\section*{Does the membrane stay flat? Critical thickness of Si$_{0.8}$Ge$_{0.2}$ on free Si}

For a film of thickness $h$ on a free substrate of thickness $h_s$, strain sharing gives
\begin{equation}
\frac{1}{h_c}=\frac{1}{h_{c0}}-\frac{1}{h_s},\qquad h_s>h_{c0},
\label{eq:flat}
\end{equation}
where $h_{c0}$ is the critical thickness on a bulk substrate. I want to know what happens when I drop the assumption of no bending. I keep linear elasticity, one biaxial modulus $M$ for both layers, and the same dislocation line energy $W$ (hence the same logarithm) as at $h_{c0}$.

\subsection*{Where flatness enters}

Let $t=h+h_s$, let $z$ run upward from the mid-plane with the film on top, and let $f>0$ be the misfit. Relative to unstrained Si, the in-plane strain is $\varepsilon_0+\kappa z$; the film's elastic strain is $\varepsilon_0+\kappa z-f$. Integrating $M$ times the squared elastic strain gives the energy per area
\begin{equation}
\frac{U}{M}=t\varepsilon_0^2+\frac{t^3\kappa^2}{12}-2fh\varepsilon_0-fhh_s\kappa+f^2h .
\end{equation}
Flatness enters here, as $\kappa=0$. If I let the bilayer bend freely, with no edge force or moment, the minimum is at $\varepsilon_0=fh/t$ and $\kappa=6fhh_s/t^3$, so
\begin{equation}
U=Mf^2G,\qquad G=\frac{hh_s}{t}\left(1-\frac{3hh_s}{t^2}\right).
\label{eq:G}
\end{equation}
The bracket is the effect of bending; the flat case has $G=hh_s/t$.

Two orthogonal dislocation arrays of spacing $p$, with in-plane edge component $b$, relieve $\delta=b/p$ of misfit. To first order in $\delta$, their line energy per area is $2W\delta/b$. The derivative of $M(f-\delta)^2G+2W\delta/b$ vanishes at $\delta=0$ when
\begin{equation}
G(h_c)=\frac{W}{Mfb}=h_{c0}.
\label{eq:crit}
\end{equation}
The last equality is the bulk limit, $G\to h$. Setting $G=hh_s/t$ returns (\ref{eq:flat}).

\subsection*{First correction}

With $x=h_c/h_s$ and $q=h_{c0}/h_s$, (\ref{eq:crit}) becomes
\begin{equation}
q=g(x)=\frac{x(x^2-x+1)}{(1+x)^3},\qquad g'(x)=\frac{(1-2x)^2}{(1+x)^4}.
\label{eq:g}
\end{equation}
For small $q$, $x=q+4q^2+\dots$, whereas the flat result is $x=q+q^2+\dots$. The first correction is therefore
\begin{equation}
\Delta h_c=\frac{3h_{c0}^2}{h_s}.
\label{eq:first}
\end{equation}
Bending quadruples the leading compliance term.

Since $g$ increases strictly from 0 to 1, there is one root for $q<1$ and none for $q\ge1$. The threshold $h_s=h_{c0}$ survives bending. However, $g'$ vanishes at $x=1/2$, where $q=1/9$, so $dx/dq$ diverges there and the power series in $q$ cannot converge beyond $q=1/9$.

\subsection*{Size on the 20~nm membrane}

I take $h_s=$ 20~nm and an assumed $h_{c0}=$ 10~nm for the Si$_{0.8}$Ge$_{0.2}$ model film, so $q=$ 0.500.

\begin{center}
\begin{tabular}{lr}
Quantity & Value (nm)\\
\hline
$h_c$, flat, from (\ref{eq:flat}) & 20\\
First correction, from (\ref{eq:first}) & 15\\
$h_c$, free bending, root of (\ref{eq:g}) & 105\\
Full shift & 84.6
\end{tabular}
\end{center}

Here $q>1/9$, so I use the root and not the series. At the flat critical thickness, bending cuts the driving term $G$ to 0.250 of its flat value. In this model, free bending raises $h_c$ by a factor of 5.23.

With free bending, $G$ almost stops rising around $h=h_s/2=$ 10~nm, while the flat curve keeps climbing. The plot shows $G$ against film thickness for both cases at fixed $h_s=$ 20~nm. By (\ref{eq:crit}), $h_c$ lies where each curve crosses the line $h_{c0}=$ 10~nm, at 20~nm for the flat membrane and 105~nm for the freely bending one.

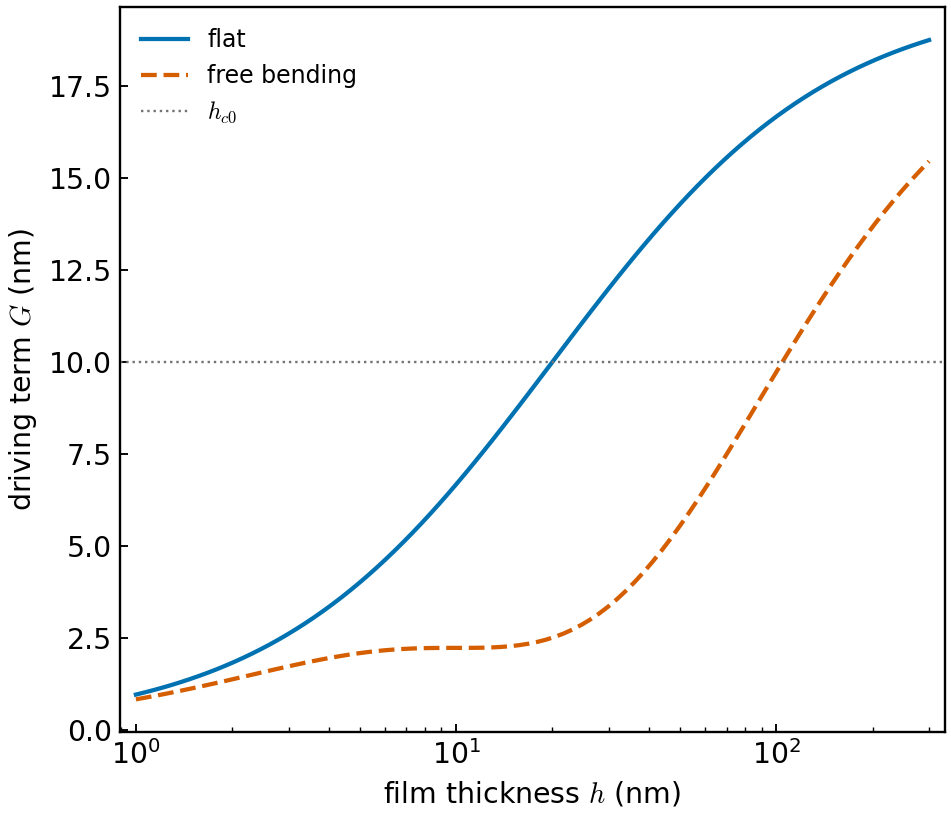

